Interstitial decay in a silicon membrane: inferring diffusivity and surface exchange

1. The task and the data

A silicon membrane holds more self-interstitials than it would in equilibrium at 900 °C, and the excess leaves through both faces. Two parameters govern the decay: the diffusivity D in the bulk and the exchange velocity kₛ at the faces. This page infers both from readings at two depths and carries the reading errors through to the result.

Notation:
C(x,t)  interstitial concentration, with x measured from the midplane
C*      equilibrium concentration
s       relative excess, s = C/C* − 1
L       thickness, so the faces lie at x = ±L/2

The data are made for this exercise and rounded as readings would be. The thickness is L = 10 µm with a standard error of 0.1 µm. Each reading of s has an independent relative standard error σ = 3 %, rounding included.

Time (s) / s at the midplane / s at the face
300 / 50.5 / 28.7
600 / 20.9 / 13.1
900 / 9.48 / 5.77
1200 / 4.21 / 2.42
1500 / 1.74 / 1.05

The model has these premises:
• D, kₛ and C* are constant, and both faces have the same kₛ.
• Interstitials are neither created nor destroyed in the bulk.
• The outward flux at each face is kₛ(C − C*).
• The excess is uniform at t = 0.

2. The slowest decay

Dividing the diffusion equation and the face condition by C* gives

∂s/∂t = D ∂²s/∂x²
−D ∂s/∂x = kₛ s at x = +L/2
+D ∂s/∂x = kₛ s at x = −L/2

Try s = f(x) exp(−Γt). Multiply D f″ = −Γf by f and integrate over the thickness. After one integration by parts,

Γ ∫f² dx = D ∫(f′)² dx + kₛ [f(L/2)² + f(−L/2)²]

The right side is positive, so every mode decays and Γ = Dq² with q real. Two dimensionless numbers shorten what follows:

β = qL/2
B = kₛL/(2D)

For the even modes f = cos(qx), the face condition reads Dq sin β = kₛ cos β, or

β tan β = B   (1)

For the odd modes f = sin(qx), it reads β cot β = −B. The smallest positive root of (1) lies between 0 and π/2. The smallest odd root lies between π/2 and π, where the cotangent is negative. The slowest mode is therefore even, and its decay time is

τ = 1/Γ = 1/(Dq²) = L²/(4Dβ²)   (2)

with β the smallest positive root of (1).

3. How the two resistances add

Equation (1) gives 1/B = cot β/β, and the definition of B gives L/(2kₛ) = L²/(4DB). Subtracting this from (2) leaves

τ − L/(2kₛ) = (L²/4D) · (1 − β cot β)/β²

The partial-fraction series of the cotangent turns the last factor into

(1 − β cot β)/β² = 2 Σ 1/(n²π² − β²), n = 1, 2, 3, …

Every term grows with β on the interval from 0 to π/2. The sum therefore rises from 1/3 at β → 0 to 4/π² at β → π/2, and

L/(2kₛ) + L²/(12D) < τ < L/(2kₛ) + L²/(π²D)   (3)

For slow exchange, B → 0, the term L/(2kₛ) dominates and τ → L/(2kₛ). For fast exchange, B → ∞, that term vanishes against the diffusion term, β → π/2, and τ → L²/(π²D).

4. Why one decay time is not enough

Suppose τ and L are known. Pick any β between 0 and π/2. Equation (2) then gives a positive D, and (1) gives a positive kₛ that reproduces the same τ. One decay time thus fixes a curve in the plane of D and kₛ, not a point.

The second depth removes this freedom. In the slowest mode the face-to-midplane ratio is

r = s(L/2,t)/s(0,t) = cos β   (4)

It does not depend on time. As β runs from 0 to π/2, r falls steadily from 1 to 0, so each r gives one β. Solving (2) for D and then (1) for kₛ gives the inversion:

β = arccos r
D = L²Γ/(4β²)   (5)
kₛ = LΓ tan β/(2β)   (6)

5. Fitting the readings

In the slowest mode the logarithms of both sets of readings fall on straight lines with the common slope −Γ. Number the times by j = −2, −1, 0, 1, 2, with spacing Δ = 300 s. Call the midplane readings m_j and the face readings f_j. The fit minimises

Q = Σ [(ln m_j − a + ΓΔj)² + (ln f_j − b + ΓΔj)²]

where a and b are the two line heights at the middle time. To first order, a relative error σ in a reading is an error σ in its logarithm, so all ten terms have equal weight.

Since Σj = 0, setting the derivatives with respect to a and b to zero makes a and b the plain means of ln m_j and ln f_j. The derivative with respect to Γ, with Σj² = 10, gives

Γ = −Σ j (ln m_j + ln f_j)/(20Δ)

Written out with the readings numbered 1 to 5 in time order,

Γ = [2 ln(m₁f₁/(m₅f₅)) + ln(m₂f₂/(m₄f₄))]/(20Δ)   (7)

The difference of the line heights gives the ratio:

ln r = b − a = (1/5) Σ ln(f_j/m_j)   (8)

The readings yield:
Γ = 0.00277 s⁻¹
τ = 361 s
r = 0.596
β = 0.932

The fit also tests the stated reading error. With ten readings and three fitted quantities, the expected minimum of Q is 7σ². The estimate √(Q/7) is 2.7 %, below the stated 3 %.

6. The inferred parameters

Equations (5) and (6) give:
D = 7.98 × 10⁻¹⁰ cm²/s
kₛ = 2.00 × 10⁻⁶ cm/s
B = 1.26

These are the model's parameters for the exercise data. Their place between the two limits follows from

L/(2kₛ) = 249 s
L²/(π²D) = 127 s

The bounds (3) are 354 s and 376 s, and the fitted τ lies between them.

Using a single limit to interpret τ would bias the result. The slow-exchange formula would return L/(2τ) = 1.39 × 10⁻⁶ cm/s for the exchange velocity. By (6) this is kₛ times β cot β, here a factor of 0.692. The fast-exchange formula would return L²/(π²τ) = 2.81 × 10⁻¹⁰ cm²/s for the diffusivity. By (5) this is D times 4β²/π², here a factor of 0.352. Both factors are below 1 for every β between 0 and π/2, because each limit drops one of the two resistances and assigns the whole delay to the other.

Two curves in the plane of D and kₛ cross at a single point, the inferred pair D = 7.98 × 10⁻¹⁰ cm²/s and kₛ = 2.00 × 10⁻⁶ cm/s. One curve joins all pairs that give the fitted τ = 361 s and the other all pairs that give the fitted r = 0.596, both at L = 10 µm. Towards large D, the curve of fixed τ flattens onto the slow-exchange value L/(2τ).

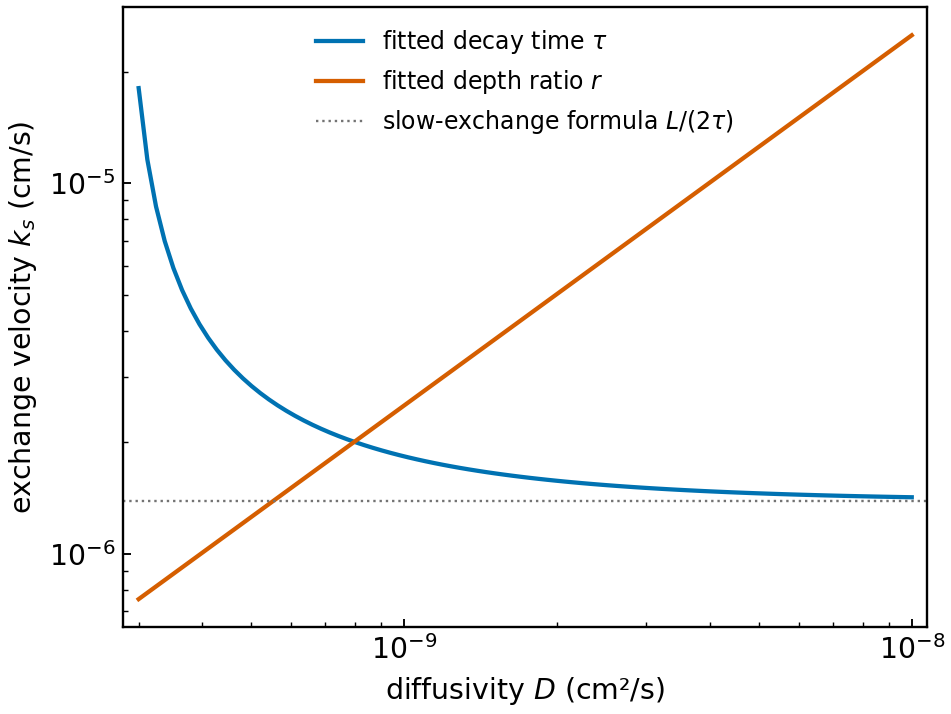

7. Was the first reading late enough?

The fit used the slowest mode alone, which can now be checked. Integrating by parts twice shows that modes with different Γ are orthogonal, since they obey the same face conditions. Projecting a uniform initial excess s₀ on the even modes gives

s(x,t) = s₀ Σ A_n cos(2β_n x/L) exp(−4Dβ_n² t/L²)
A_n = 4 sin β_n/(2β_n + sin 2β_n)

The odd modes drop out by symmetry. The second even root of (1) is β₂ = 3.49. At the face, the size of the second even mode relative to the first is

|A₂ cos β₂/(A₁ cos β)| exp[−(β₂²/β² − 1) t/τ]

At the first reading time this is 5.0 × 10⁻⁶, which is below σ. At the midplane the two cosines are absent from the ratio, and the result is 3.2 × 10⁻⁶, also below σ. Both ratios shrink further at later readings.

8. From reading errors to parameter errors

Start with the two fitted quantities. Each logarithm has variance σ². Equation (7) contains j once for the midplane and once for the face, so

var Γ = σ² · 2 · 10/(20Δ)² = σ²/(20Δ²)

Equation (8) contains ten logarithms, each with weight ±1/5:

var(ln r) = 10σ²/25 = 2σ²/5

The covariance of Γ and ln r is proportional to Σ j(1 − 1) = 0, because a midplane and a face reading at the same time enter (7) with equal signs and (8) with opposite signs. The two errors are uncorrelated.

Next, differentiate the inversion. From r = cos β,

dβ = −cot β d(ln r)

The logarithms of (5) and (6) then give

d ln D = 2 d ln L + d ln Γ + g_D d ln r
d ln kₛ = d ln L + d ln Γ − g_k d ln r

g_D = 2 cot β/β
g_k = 1/sin²β − cot β/β

Here g_D = 1.59 and g_k = 0.755. Write λ for the relative error of L, γ = στ/(√20 Δ) for that of Γ, and ρ = σ√(2/5) for the error of ln r. The thickness error is independent of the readings, so to first order

(δD/D)² = 4λ² + γ² + g_D²ρ²   (9)
(δkₛ/kₛ)² = λ² + γ² + g_k²ρ²   (10)
cov(ln D, ln kₛ) = 2λ² + γ² − g_D g_k ρ²   (11)

Contributions to the error of D:
thickness  2.0 %
decay rate  0.81 %
depth ratio  3.0 %

Contributions to the error of kₛ:
thickness  1.0 %
decay rate  0.81 %
depth ratio  1.4 %

Adding the squares gives the final result:
D = (7.98 × 10⁻¹⁰) cm²/s, relative standard error 3.7 %
kₛ = (2.00 × 10⁻⁶) cm/s, relative standard error 1.9 %
correlation coefficient −0.23

The depth ratio is the largest contribution to both errors. It pushes D and kₛ in opposite directions: a ratio read too high flattens the inferred profile, which raises D and lowers kₛ. This makes the correlation negative here, although the thickness and rate errors push both parameters the same way.

The same formulas guide the choice of thickness. As β → 0, g_D grows as 2/β² while g_k tends to 2/3. At fixed relative errors of the readings and of the thickness, a membrane thin enough to make B small therefore loses the information on D but keeps that on kₛ. As β → π/2, g_D tends to 0 and g_k to 1.

9. A systematic error: the depth of the face reading

Suppose the face reading really comes from a depth d below the surface. The measured ratio is then cos[β(1 − 2d/L)], and the corrected root is

β_c = arccos r/(1 − 2d/L)

For an assumed depth d = 0.1 µm, β rises from 0.932 to 0.951. Equation (5) multiplies D by (1 − 2d/L)², a change of −4.0 %. Equation (6) changes kₛ by 2.0 %. This shift is common to all five face readings, so averaging over more times does not reduce it.

10. Predicting another membrane

Take a second membrane of thickness L₂ = 20 µm, known without error, with the same D and kₛ. Solving (1) with L₂ in place of L gives β = 1.14, and (2) gives τ₂ = 958 s.

Its error needs the covariance (11). Differentiating the logarithm of (1) gives

d ln B = (1 + 2β/sin 2β) d ln β

At fixed L₂, d ln B = d ln kₛ − d ln D. Inserting this into the logarithm of (2) gives

d ln τ₂ = −(1 − w) d ln D − w d ln kₛ
w = 2/(1 + 2β/sin 2β)

The weight w lies between 0 and 1, because 2β/sin 2β exceeds 1. It measures the share of surface exchange in the control of the decay, and here w = 0.496. The variance is

(δτ₂/τ₂)² = (1 − w)²(δD/D)² + w²(δkₛ/kₛ)² + 2w(1 − w) cov(ln D, ln kₛ)

The predicted time has a relative standard error of 1.9 %. Leaving out the covariance would give 2.1 %. The negative correlation lowers the error, so the covariance belongs in the record together with D and kₛ.

11. What the parameters mean if traps are present

Let traps bind interstitials in local equilibrium, with K bound excess interstitials for each free one and K constant. The readings s refer to the free interstitials, and bound ones do not move. Conservation of the total excess then gives

(1 + K) ∂s/∂t = D_free ∂²s/∂x²

The face condition is −D_free ∂s/∂x = k_free s at x = L/2. Dividing both equations by 1 + K restores the model of section 2 with

D = D_free/(1 + K)
kₛ = k_free/(1 + K)

The decay data therefore fix these effective values and cannot separate K from the free ones. The quotient kₛ/D = 2510 cm⁻¹ is independent of K, since the profile shape fixes it through β tan β = kₛL/(2D). The prediction for the second membrane also stands if K is the same there.